A time-propagated current in a model crystal (no real material) gives a dielectric constant that is too high at zero frequency. Either the local fields, the cell-scale response of the electrons, were left out, or the finite plane-wave basis leaves a spurious term proportional to $-1/z^2$, with $z=\omega+i\eta$. Choose one further frequency $\omega$ that decides between them, using the recorded current and the same damping $\eta$. The curves represent each explanation by a single absorption line, with the spurious term added to the solid one.

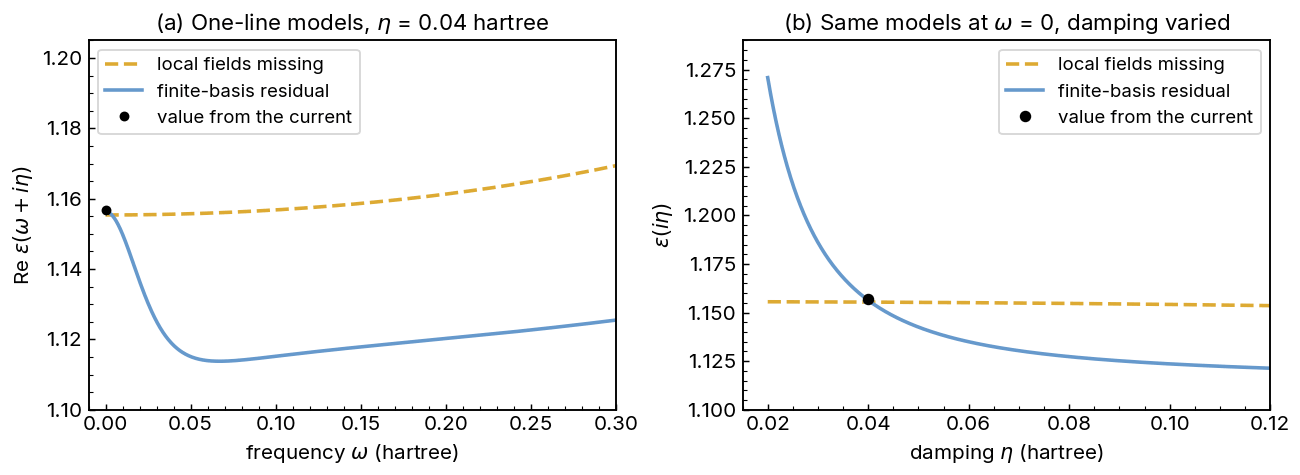

**Choice: $\omega=\eta=0.04$ hartree.** In panel (a), the black point fits both curves. Follow them to 0.04, where they are nearly 0.04 apart in $\mathrm{Re}\,\varepsilon$. The solid curve's minimum, further right, offers a slightly wider gap, but 0.04 has another advantage: there $z^2=2i\eta^2$ is purely imaginary, so the spurious term vanishes from the real part. If the basis is at fault, the height you read off the solid curve is therefore also the repaired dielectric constant, almost exactly its static value.

**Margin:** put the threshold midway, at 1.137. Each explanation lies about 0.018 from it, some forty times the 0.0004 by which the current and an independent response formula differ at $\omega=0$. The test needs only a new Fourier sum, with no new propagation.